# Equal surface-field peaks in a uniformly doped lateral RESURF layer

I want the donor density at which the two ends of a lateral drift layer carry the same surface field, and the value of that field. RESURF (reduced surface field) means here that the layer is depleted from a grounded substrate beneath it as well as from the junction at its end.

## Premises and conventions

An n-type film of thickness $t_s$ and permittivity $\varepsilon_s$ lies on a buried oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. Both permittivities are absolute, and $q>0$ is the elementary charge. The coordinate $x$ runs from the p⁺ junction at $x=0$ to the n⁺ contact at $x=L$. The coordinate $y$ runs downward from the top surface, $y=0$, to the oxide interface, $y=t_s$. Nothing depends on the third coordinate. I write $\psi(x,y)$ for the potential and $\phi(x)=\psi(x,0)$ for its surface value.

My quasi-two-dimensional model consists of five premises.

1. The film is fully depleted and has a uniform density $N>0$ of ionised donors, so that $\partial_x^2\psi+\partial_y^2\psi=-qN/\varepsilon_s$.
2. No electric flux leaves through the top surface: $\partial_y\psi=0$ at $y=0$.
3. The oxide and its interfaces are uncharged, and the substrate is an equipotential at zero. In the oxide I drop $\partial_x^2\psi$ from Laplace's equation, so the potential there is linear in $y$.
4. In the film the potential is quadratic in $y$ at each $x$, and I impose Poisson's equation on the surface line $y=0$.
5. The ends fix the surface potential: $\phi(0)=0$ and $\phi(L)=V>0$. Built-in and flat-band voltages are set to zero.

By premise 2 the surface field is purely lateral. I define $E(x)=\phi'(x)$, which is the field component along $-x$; positive $E$ points from the n⁺ contact toward the junction.

## Step 1: eliminating the vertical coordinate

Premise 4 lets me write $\psi=\phi(x)+a_1(x)\,y+a_2(x)\,y^2$, and premise 2 gives $a_1=0$.

By premise 3 the downward field in the oxide is $\psi(x,t_s)/t_{ox}$. The interface is uncharged, so the normal displacement is continuous across it:

$$-\varepsilon_s\,\partial_y\psi\big|_{y=t_s}=\varepsilon_{ox}\,\frac{\psi(x,t_s)}{t_{ox}}.$$

Inserting the quadratic gives

$$-2\varepsilon_s t_s a_2=\frac{\varepsilon_{ox}}{t_{ox}}\left(\phi+a_2t_s^2\right).$$

I multiply by $t_{ox}/\varepsilon_{ox}$ and collect the terms in $a_2$, which yields $a_2\,(t_s^2+2\varepsilon_st_st_{ox}/\varepsilon_{ox})=-\phi$. Calling the bracket $2\lambda^2$, I have

$$\psi(x,y)=\phi(x)\left(1-\frac{y^2}{2\lambda^2}\right),\qquad \lambda^2=t_s\left(\frac{t_s}{2}+\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_{ox}\right).\tag{1}$$

On the line $y=0$ the two second derivatives are $\partial_x^2\psi=\phi''$ and $\partial_y^2\psi=-\phi/\lambda^2$. Poisson's equation becomes

$$\phi''-\frac{\phi}{\lambda^2}=-\frac{V_N}{\lambda^2},\qquad V_N\equiv\frac{qN\lambda^2}{\varepsilon_s}.\tag{2}$$

The doping enters through the single voltage $V_N$. It is the constant solution of (2), that is, the surface potential at which all the donor flux goes vertically into the substrate.

## Step 2: the surface potential and field

The difference $u=\phi-V_N$ obeys $u''=u/\lambda^2$, so $\lambda$ is the lateral decay length of the model. Premise 5 requires $u(0)=-V_N$ and $u(L)=V-V_N$.

I set $\ell=L/\lambda$ and use $\sinh(x/\lambda)$ and $\sinh[(L-x)/\lambda]$ as the basis. They are independent because $\sinh\ell\neq0$. Each vanishes at one end, so each end condition fixes one coefficient:

$$\phi(x)=V_N+\frac{(V-V_N)\sinh(x/\lambda)-V_N\sinh[(L-x)/\lambda]}{\sinh\ell}.\tag{3}$$

Differentiating,

$$E(x)=\frac{(V-V_N)\cosh(x/\lambda)+V_N\cosh[(L-x)/\lambda]}{\lambda\sinh\ell}.\tag{4}$$

## Step 3: locating the peaks

The derivative of (2) is $E''=E/\lambda^2$. At an interior maximum with $E>0$ I would need $E''\le0$, which contradicts this equation. An interior minimum with $E<0$ is excluded in the same way. The largest value of $|E|$ therefore lies at an end, whatever the doping.

For $0<V_N<V$ both terms of (4) are positive, so $E$ is positive and convex. Equation (2) gives its slopes at the ends:

$$E'(0)=-\frac{V_N}{\lambda^2}<0,\qquad E'(L)=\frac{V-V_N}{\lambda^2}>0.$$

In this doping range the field falls away from both ends toward one interior minimum, and there are two peaks. From (4) the end values are

$$E_0=\frac{V-V_N+V_N\cosh\ell}{\lambda\sinh\ell},\qquad E_L=\frac{(V-V_N)\cosh\ell+V_N}{\lambda\sinh\ell}.\tag{5}$$

## Step 4: making the peaks equal

I form the sum and the difference of the two expressions in (5), using the half-angle identities

$$\frac{\cosh\ell+1}{\sinh\ell}=\coth\frac{\ell}{2},\qquad\frac{\cosh\ell-1}{\sinh\ell}=\tanh\frac{\ell}{2}.$$

The terms in $V_N$ cancel in the sum and add in the difference:

$$E_0+E_L=\frac{V}{\lambda}\coth\frac{\ell}{2},\qquad E_0-E_L=\frac{2V_N-V}{\lambda}\tanh\frac{\ell}{2}.\tag{6}$$

The sum does not depend on the doping. Adding donors at fixed voltage raises the junction field by the same amount as it lowers the contact field.

Since $\tanh(\ell/2)>0$, the difference vanishes if and only if $V_N=V/2$. This value lies inside the two-peak range of Step 3. The definition of $V_N$ then gives the doping $N_*$, and each peak $E_*$ is half the sum in (6):

$$\boxed{\,N_*=\frac{\varepsilon_sV}{2q\lambda^2},\qquad E_*=\frac{V}{2\lambda}\coth\frac{L}{2\lambda}\,}\tag{7}$$

This holds under premises 1 to 5 for any $L>0$. The doping $N_*$ is independent of $L$ and proportional to $V$, so a film of given doping is balanced at the one voltage $V=2V_N$.

With $V_N=V/2$, the sum of the two hyperbolic cosines in (4) is $2\cosh(\ell/2)\cosh[(x-L/2)/\lambda]$. Using $\sinh\ell=2\sinh(\ell/2)\cosh(\ell/2)$, I obtain the balanced profile

$$E(x)=\frac{V}{2\lambda}\,\frac{\cosh[(x-L/2)/\lambda]}{\sinh(\ell/2)}.\tag{8}$$

It is symmetric about the midpoint and positive everywhere. Equation (1) has $t_s^2<2\lambda^2$, so $\partial_x\psi>0$ at every depth in the film as well. The balanced potential thus has no interior well for either carrier: the lateral force drives electrons to the n⁺ contact and holes to the p⁺ region, consistent with premise 1.

## Step 5: the condition as a charge balance

From (1), the displacement entering the oxide is $\varepsilon_{ox}\psi(x,t_s)/t_{ox}=C\phi(x)$, where

$$C=\frac{\varepsilon_st_s}{\lambda^2}=\left(\frac{t_s}{2\varepsilon_s}+\frac{t_{ox}}{\varepsilon_{ox}}\right)^{-1}$$

is a capacitance per unit area. I multiply (2) by $\varepsilon_st_s$ and integrate from $0$ to $L$:

$$\varepsilon_st_s\,(E_0-E_L)=qNt_sL-C\int_0^L\phi\,dx.$$

The peaks are therefore equal when the flux into the oxide equals the donor charge of the film. The symmetry of (8) implies $\phi(x)+\phi(L-x)=V$, so the mean surface potential at balance is $V/2$. The balanced dose follows as

$$qN_*t_s=\tfrac12\,CV,$$

which is the first part of (7) again.

## Step 6: the balanced doping minimises the largest surface field

Since $V_N=(V/2)(N/N_*)$, equation (6) can be solved for the end fields as

$$E_{0}=E_*+\Delta,\qquad E_L=E_*-\Delta,\qquad \Delta=\frac{V}{2\lambda}\left(\frac{N}{N_*}-1\right)\tanh\frac{\ell}{2}.$$

By Step 3 the largest surface field is the greater of $|E_0|$ and $|E_L|$. Because $E_*>0$, that is $E_*+|\Delta|$:

$$E_{\max}=E_*\left(1+\left|\frac{N}{N_*}-1\right|\tanh^2\frac{\ell}{2}\right).\tag{9}$$

Among uniform dopings, $N_*$ therefore gives the smallest $E_{\max}$. The minimum $E_*$ tends to $V/L$ for $L\ll\lambda$ and to $V/(2\lambda)$ for $L\gg\lambda$.

If I require the surface field to stay at or below a fixed limit $E_c$, then $E_*\le E_c$ is necessary, and the highest admissible voltage is

$$V_{\max}=2\lambda E_c\tanh\frac{L}{2\lambda}<2\lambda E_c.\tag{10}$$

It is reached with the doping (7) evaluated at $V_{\max}$. In this model no length of uniformly doped film takes the voltage beyond $2\lambda E_c$. At a voltage below $V_{\max}$, equation (9) admits the doping window

$$\left|\frac{N}{N_*}-1\right|\le\left(\frac{E_c}{E_*}-1\right)\coth^2\frac{\ell}{2}.\tag{11}$$

## Step 7: how the decay length depends on premises 3 and 4

To see what the linear and quadratic profiles do to $\lambda$, I solve Laplace's equation in both layers for a disturbance that decays as $e^{-kx}$. The form $e^{-kx}\cos ky$ in the film satisfies premise 2. The form $Be^{-kx}\sin[k(t_s+t_{ox}-y)]$ in the oxide vanishes on the substrate. Continuity of potential and of normal displacement at $y=t_s$ requires

$$\cos kt_s=B\sin kt_{ox},\qquad \varepsilon_s\sin kt_s=\varepsilon_{ox}B\cos kt_{ox}.$$

Eliminating $B$,

$$\tan(kt_s)\tan(kt_{ox})=\frac{\varepsilon_{ox}}{\varepsilon_s}.\tag{12}$$

The smallest positive root $k_1$ gives the longest decay length of the two-layer stack. When $k_1t_s$ and $k_1t_{ox}$ are both small, which by (12) requires $\varepsilon_{ox}\ll\varepsilon_s$, I can replace the tangents by their arguments and find $k_1^{-2}=\varepsilon_st_st_{ox}/\varepsilon_{ox}$, the oxide term of $\lambda^2$ in (1). Otherwise I compare $1/k_1$ with $\lambda$ by solving (12) numerically.

## Numerical illustration: silicon on insulator

I take a silicon film of 0.2 µm on a buried oxide of 2 µm, with a drift length of 6 µm and an applied voltage of 60 V. For silicon I use the static dielectric constant 11.7 (compiled value at 300 K, Ioffe Institute). For the oxide I assume a dielectric constant of 3.9, and I assume a surface-field limit $E_c$ of 30 V/µm. The results are those of the model with these assumed parameters.

Equation (1) gives a decay length $\lambda$ of 1.10 µm, so $\ell$ is 5.43. From (7), the equal-peak doping $N_*$ is 1.59 × 10¹⁶ cm⁻³, which is a dose $N_*t_s$ of 3.18 × 10¹¹ cm⁻². Each peak $E_*$ is 27.4 V/µm. The mean field $V/L$ is 10 V/µm, and by (8) the field at the midpoint is 3.61 V/µm.

Equation (5) gives the end fields at the same voltage for three dopings:

| $N/N_*$ | $N$ (cm⁻³) | $E_0$ (V/µm) | $E_L$ (V/µm) |
|---|---|---|---|
| 1/2 | 7.95 × 10¹⁵ | 13.9 | 40.9 |
| 1 | 1.59 × 10¹⁶ | 27.4 | 27.4 |
| 3/2 | 2.38 × 10¹⁶ | 40.9 | 13.9 |

The balanced film stays below the assumed limit. The lighter doping exceeds it at the contact, and the heavier doping exceeds it at the junction. By (11) the doping may depart from $N_*$ by 9.7 % in either direction before the limit is reached. By (10) the highest admissible voltage at this length is 65.7 V, against the bound $2\lambda E_c$ of 66.3 V for an arbitrarily long film.

The higher peak moves from the contact to the junction as the doping rises through $N_*$, as the profiles $E(x)$ from (4) show for the three tabulated dopings at $V$ = 60 V and $L$ = 6 µm. All three curves cross at the midpoint, at 3.61 V/µm, and whatever the field gains on one side it loses on the other. Of the three, only the symmetric profile, with both peaks at 27.4 V/µm, stays below $E_c$ along the whole film.

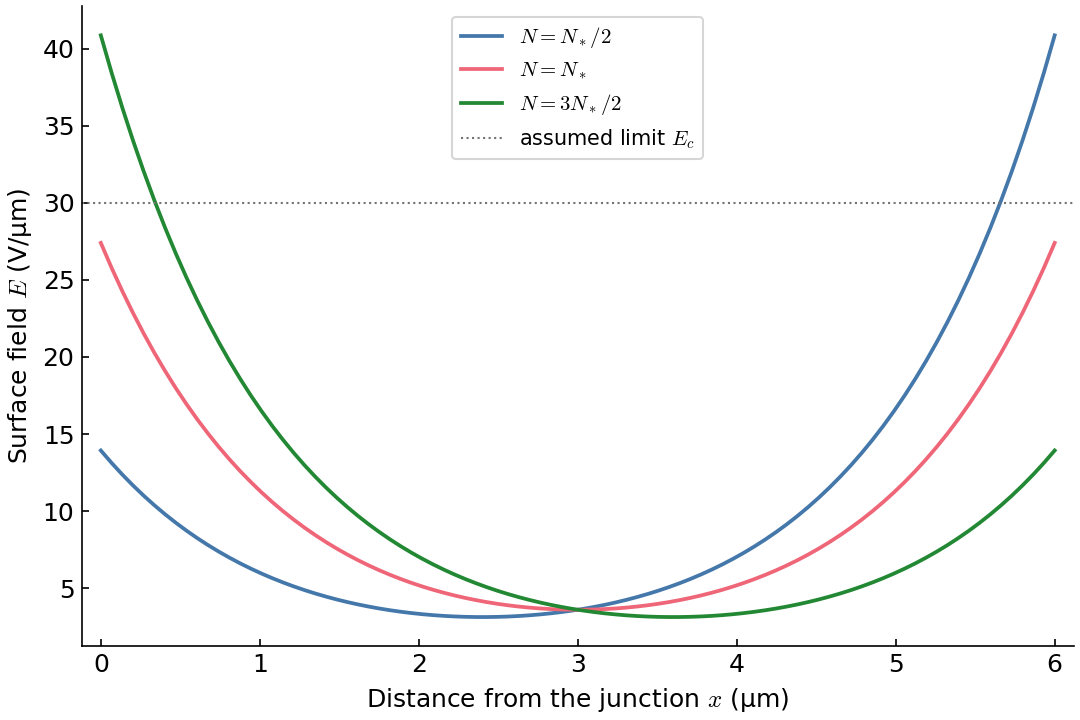

For this stack $t_{ox}/\lambda$ is 1.81, which is larger than one, and (12) gives a two-layer decay length $1/k_1$ of 1.64 µm, longer than $\lambda$ by a factor of 1.49. The doping of 1.59 × 10¹⁶ cm⁻³ and the equal peaks of 27.4 V/µm are thus the values for the vertical profiles imposed by premises 3 and 4.